# Does the single curve in (b) mean that current doesn't matter?

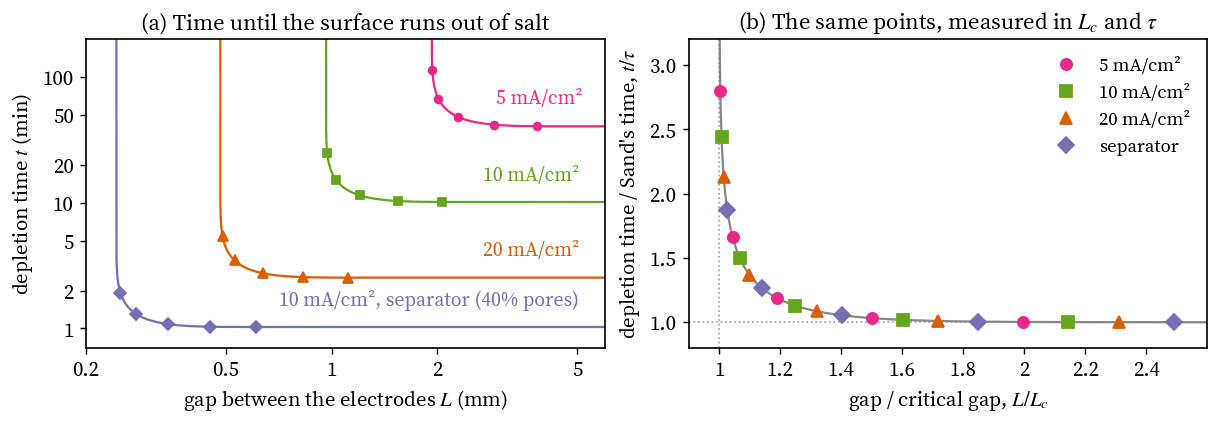

No. Each point in (b) has been divided by its own critical gap $L_c$ and its own Sand's time $\tau$, the depletion time in a very wide gap. The current is hidden in those two units.

You can recover them from (a): $L_c$ is where a curve turns vertical, $\tau$ is its flat floor. Step from green to orange, doubling the current: the wall moves to half the gap, and the floor drops to a quarter.

The reason is that the salt gradient at the plated surface grows in proportion to current $J$, so $L_c\propto1/J$. Diffusion across that distance takes a time $\propto L_c^2$, so $\tau\propto1/J^2$.

Now try a current that isn't drawn: 2.5 mA/cm² in free liquid, with a 4.6 mm gap.

1. Take the wall and floor of the magenta curve. Double the first, quadruple the second: $L_c\approx3.9$ mm, $\tau\approx160$ min.
2. Then $L/L_c\approx1.2$. Read the height of the curve in (b) there and multiply by $\tau$.

You should get a little over three hours. At 2 mA/cm², $L_c\approx4.8$ mm exceeds the gap, so the surface never runs out.

These are calculations for flat lithium electrodes with constant transport coefficients and no flow; convection in a real free liquid could change the times greatly.